# Graded ferroelectric film in the strong electrostatic coupling limit

A ferroelectric film whose Landau coefficients vary through its thickness can still polarise as one unit. If the film holds no free charge, the displacement is uniform, and this ties all layers together. This page derives the common polarisation, the transition condition and the internal field. It then applies them to a homogeneous plate in a temperature gradient, where the local temperature does the grading.

## Premises and conventions

The film fills $0<z<L$ between two electrodes. Angle brackets denote the thickness average,

$$\langle f\rangle=\frac1L\int_0^L f(z)\,dz .$$

1. **Monodomain.** $P$, $E$ and $D$ point along $z$ and depend on $z$ and, during relaxation, on time. Positive values point towards $+z$.
2. **Background permittivity.** $P$ is the ferroelectric part of the polarisation. The rest responds linearly, so
$$D=\varepsilon E+P,\qquad \varepsilon\equiv\varepsilon_0\varepsilon_b .$$
3. **No free charge inside the film.** Gauss's law gives $dD/dz=0$.
4. **Short circuit.** The potential difference between the two film faces is zero, so $\langle E\rangle=0$. Contact and thermoelectric voltages are set to zero.
5. **Local equation of state.** The Landau energy density is $\tfrac12\alpha P^2+\tfrac14\beta P^4$, and in a stationary state
$$E=\alpha(z)P+\beta(z)P^3,\qquad \beta(z)>0. \tag{1}$$
Terms in $dP/dz$, flexoelectric terms and direct coupling of $P$ to a temperature gradient are left out.
6. **Bounded coefficients.** $\alpha$ and $\beta$ are continuous on the film, and $1+\varepsilon\alpha(z)>0$ everywhere.

The **strong electrostatic coupling limit** is $\varepsilon\to0$ at fixed $\alpha(z)$ and $\beta(z)$. In dimensionless form, $\varepsilon|\alpha|$ and $\varepsilon\beta P^2$ are small.

## Step 1: polarisation differences cost field

Average $D=\varepsilon E+P$ over the film. Since $D$ is uniform and $\langle E\rangle=0$,

$$D=\langle P\rangle,\qquad P(z)-\langle P\rangle=-\varepsilon E(z). \tag{2}$$

The departure of $P$ from uniformity is therefore of order $\varepsilon E$.

## Step 2: one equation for the whole film

Insert (1) into $D=\varepsilon E+P$:

$$P\left(1+\varepsilon\alpha+\varepsilon\beta P^2\right)=D. \tag{3}$$

The derivative of the left side with respect to $P$ is $1+\varepsilon\alpha+3\varepsilon\beta P^2>0$. Hence each $D$ fixes one $P$ at each $z$. If $D=0$, then $P=0$ everywhere. If $D\neq0$, dividing $\langle P\rangle=D$ by $D$ gives

$$\left\langle\frac{1}{1+\varepsilon\alpha+\varepsilon\beta P^2}\right\rangle=1. \tag{4}$$

As $|D|$ grows from zero to infinity, so does $|P|$ at each $z$. The left side of (4) then falls steadily from $\langle 1/(1+\varepsilon\alpha)\rangle$ to zero. A polarised state therefore exists exactly when

$$\left\langle\frac{1}{1+\varepsilon\alpha}\right\rangle>1, \tag{5}$$

and then there is one value of $|D|$. Equation (3) keeps its form when $P$ and $D$ both change sign, so the two states $\pm P(z)$ come as a pair.

## Step 3: which state is stable

Let the polarisation relax according to

$$\Gamma\,\frac{\partial P}{\partial t}=E-\alpha P-\beta P^3,\qquad \Gamma>0,$$

with uniform $\Gamma$, fixed coefficients, and premises 2 to 4 obeyed at every instant. Equation (2) then supplies $E=(\langle P\rangle-P)/\varepsilon$. For a small perturbation $p(z,t)$ of a stationary state, define

$$\kappa=\alpha+3\beta P^2,\qquad b=1+\varepsilon\kappa>0 .$$

Linearising gives

$$\Gamma\,\frac{\partial p}{\partial t}=-\frac{b\,p-\langle p\rangle}{\varepsilon}.$$

Multiply by $p$ and average:

$$\frac{\Gamma}{2}\frac{d\langle p^2\rangle}{dt}=-\frac{\langle b\,p^2\rangle-\langle p\rangle^2}{\varepsilon}. \tag{6}$$

The Cauchy–Schwarz inequality states $\langle p\rangle^2\le\langle b\,p^2\rangle\langle 1/b\rangle$. This leaves two cases:

- If $\langle1/b\rangle<1$, the right side of (6) is negative for every $p\neq0$, and perturbations decay.
- If $\langle1/b\rangle>1$, the choice $p=1/b$ makes the right side positive. The linear operator is symmetric, so it then has a growing perturbation.

For the state $P=0$ we have $b=1+\varepsilon\alpha$. It is unstable precisely under condition (5).

For the polarised state, (3) gives $D/P=1+\varepsilon\alpha+\varepsilon\beta P^2<b$. Thus $1/b<P/D$, and averaging yields $\langle1/b\rangle<\langle P\rangle/D=1$. The polarised state is stable against these perturbations whenever it exists.

## Step 4: the strong coupling limit

Write $g(z,P)=\alpha P+\beta P^3$ and let a prime denote $\partial/\partial P$. With $P=D-\varepsilon E$, a Taylor expansion of $E=g(z,D-\varepsilon E)$ gives

$$E=g(z,D)-\varepsilon\,g(z,D)\,g'(z,D)+O(\varepsilon^2). \tag{7}$$

The short circuit requires the average to vanish:

$$\langle g\rangle=\varepsilon\langle g\,g'\rangle+O(\varepsilon^2)\quad\text{at } P=D. \tag{8}$$

**Polarisation.** At leading order $P=D=P_0$ is uniform, and

$$\boxed{\;\langle\alpha\rangle P_0+\langle\beta\rangle P_0^3=0\;} \tag{9}$$

For $\langle\alpha\rangle<0$ the polarised roots are $P_0=\pm\sqrt{-\langle\alpha\rangle/\langle\beta\rangle}$. The slope of the left side of (9) at these roots is $-2\langle\alpha\rangle\neq0$. By the implicit function theorem, a solution of the full problem lies within $O(\varepsilon)$ of each root. Step 2 showed that there is one solution of each sign, so these are the polarised states.

**Transition.** Expanding (5) gives

$$\left\langle\frac1{1+\varepsilon\alpha}\right\rangle=1-\varepsilon\langle\alpha\rangle+\varepsilon^2\langle\alpha^2\rangle+O(\varepsilon^3).$$

The threshold is thus $\langle\alpha\rangle=\varepsilon\langle\alpha^2\rangle+O(\varepsilon^2)$, which tends to

$$\boxed{\;\langle\alpha\rangle=0\;} \tag{10}$$

For a compositionally graded film at uniform temperature, let $\alpha=A(z)[T-\theta(z)]$ with $A>0$. Then (10) gives $T_c=\langle A\theta\rangle/\langle A\rangle$.

**Internal field.** The leading term of (7) is $E=\alpha P_0+\beta P_0^3$. Subtracting the vanishing left side of (9) gives

$$\boxed{\;E(z)=\left(\alpha-\langle\alpha\rangle\right)P_0+\left(\beta-\langle\beta\rangle\right)P_0^3\;} \tag{11}$$

This field has zero mean and is odd in $P_0$. It reverses when the polarisation reverses, so it favours neither sign of $P_0$.

## Step 5: a homogeneous plate in a temperature gradient

Let the composition be uniform, with $\alpha=A(T-\theta)$ and constant $A$, $\theta$ and $\beta$. Steady heat flow along $z$, with uniform thermal conductivity and no heat source, makes the temperature linear:

$$T(z)=T_m+\Delta T\left(s-\tfrac12\right),\qquad s=\frac zL .$$

Equation (1) is assumed to hold at each $z$ with the local temperature. Then $\langle\alpha\rangle=A(T_m-\theta)$. Equations (9) and (11) become

$$P_0=\pm\sqrt{\frac{A(\theta-T_m)}{\beta}},\qquad E(z)=A\,\Delta T\left(s-\tfrac12\right)P_0. \tag{12}$$

In this limit the mean temperature alone decides whether the plate polarises. The field is parallel to $P_0$ in the hotter half and antiparallel in the colder half. Integrating $-E$ from $z=0$ gives the potential

$$\phi(z)=\tfrac12A\,\Delta T\,P_0L\,s(1-s), \tag{13}$$

which vanishes at both faces and equals $A\,\Delta T\,P_0L/8$ at the centre.

**Threshold at finite $\varepsilon$.** Define $m=\varepsilon A(T_m-\theta)$ and $\delta=\varepsilon A\,\Delta T/2$, with $\Delta T>0$. The average in (5) is

$$\int_0^1\frac{ds}{1+m+2\delta(s-\frac12)}=\frac1{2\delta}\ln\frac{1+m+\delta}{1+m-\delta}.$$

Setting it to 1 gives $\operatorname{artanh}[\delta/(1+m)]=\delta$, or $1+m=\delta\coth\delta$. The mean temperature at the transition is therefore

$$T_{m,c}=\theta+\frac{\delta\coth\delta-1}{\varepsilon A}\;\to\;\theta+\frac{\varepsilon A\,\Delta T^2}{12}, \tag{14}$$

where the last form uses $\delta\coth\delta-1=\delta^2/3+O(\delta^4)$.

**First correction to the polarisation.** Let $a=\alpha-\langle\alpha\rangle$. At $P_0$, equation (9) gives $g=aP_0$ and $g'=a-2\langle\alpha\rangle$. Since $\langle a\rangle=0$, it follows that $\langle gg'\rangle=P_0\langle a^2\rangle$. Put $D=P_0+\varepsilon D_1$ into (8):

$$-2\langle\alpha\rangle D_1=P_0\langle a^2\rangle,\qquad \langle a^2\rangle=\frac{A^2\Delta T^2}{12}.$$

Hence

$$D=P_0\left[1+\frac{\varepsilon A\,\Delta T^2}{24(\theta-T_m)}\right]+O(\varepsilon^2). \tag{15}$$

## Numerical illustration: a BaTiO₃ model plate

Take a plate of thickness 1 mm with mean temperature 380 K and a temperature difference of 40 K. The face at $z=L$ is the hot one, and the state with $P_0>0$ is chosen.

The background constant is set to the compiled mean high-frequency dielectric constant of tetragonal BaTiO₃, $\varepsilon_b=$ 5.75 (Jiangang He 2017), at all temperatures in the plate. The Landau parameters are assumed:

- $A=$ 7 × 10⁵ V m/(C K)
- $\theta=$ 390 K
- $\beta=$ 8 × 10⁸ V m⁵/C³

The results below belong to this model.

**Coupling strength.** The two small parameters are $\varepsilon A\,\Delta T=$ 0.00143 and $\varepsilon A(\theta-T_m)=$ 3.56 × 10⁻⁴. Both are below one hundredth.

**Polarisation and field.** Equation (12) gives $P_0=$ 0.0935 C/m² and a field of 1.31 × 10⁶ V/m at the hot face. By (13), the potential at the centre is 327 V above that of the electrodes.

The table takes $E$ from (12) and $P=D-\varepsilon E$ with $D$ from (15). Its last column is the polarisation that a layer would have by itself at zero field: $\sqrt{A(\theta-T)/\beta}$ for $T<\theta$, and zero for $T\ge\theta$.

| Position | $T$ (K) | $E$ (V/m) | $P$ (C/m²) | Zero-field layer (C/m²) |
|---|---|---|---|---|
| Cold face | 360 | −1.31 × 10⁶ | 0.09363 | 0.162 |
| Centre | 380 | 0 | 0.09356 | 0.0935 |
| Hot face | 400 | 1.31 × 10⁶ | 0.09350 | 0 |

A fraction 0.250 of the thickness is hotter than $\theta$. Its layers would be unpolarised at zero field, yet in the plate they carry nearly the same polarisation as the cold face. The relative difference in $P$ between the faces is $\varepsilon A\,\Delta T$ at leading order, the first of the two small parameters above.

Across the coupled plate the polarisation is nearly uniform, whereas that of separate layers at zero field falls from 0.162 C/m² at the cold face to zero where $T=\theta$. Both are plotted against $z/L$ for the model plate, with the mean temperature held at 380 K and the temperature difference at 40 K.

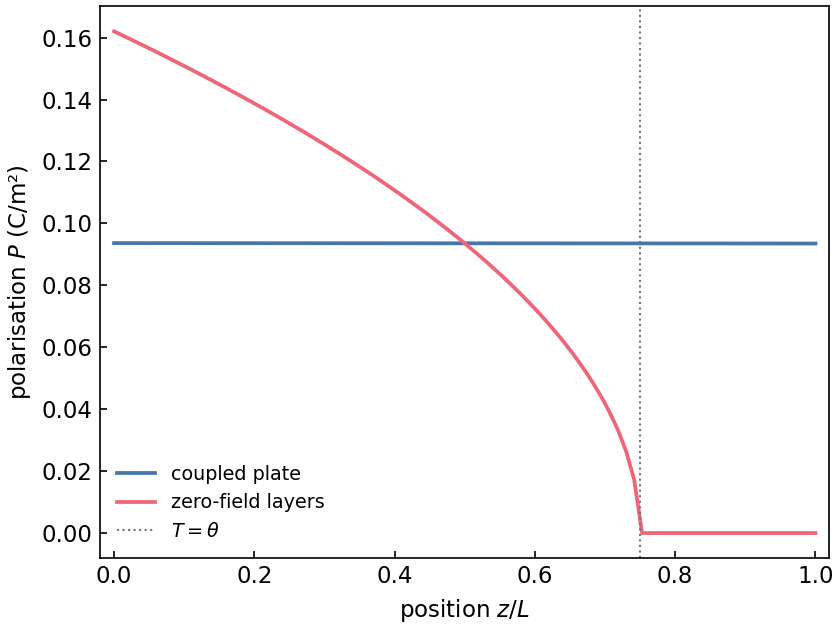

**Transition.** Equation (14) places the transition at a mean temperature 0.00475 K above $\theta$. For this model plate, the condition $\langle\alpha\rangle=0$ thus gives the critical mean temperature to within a hundredth of a kelvin.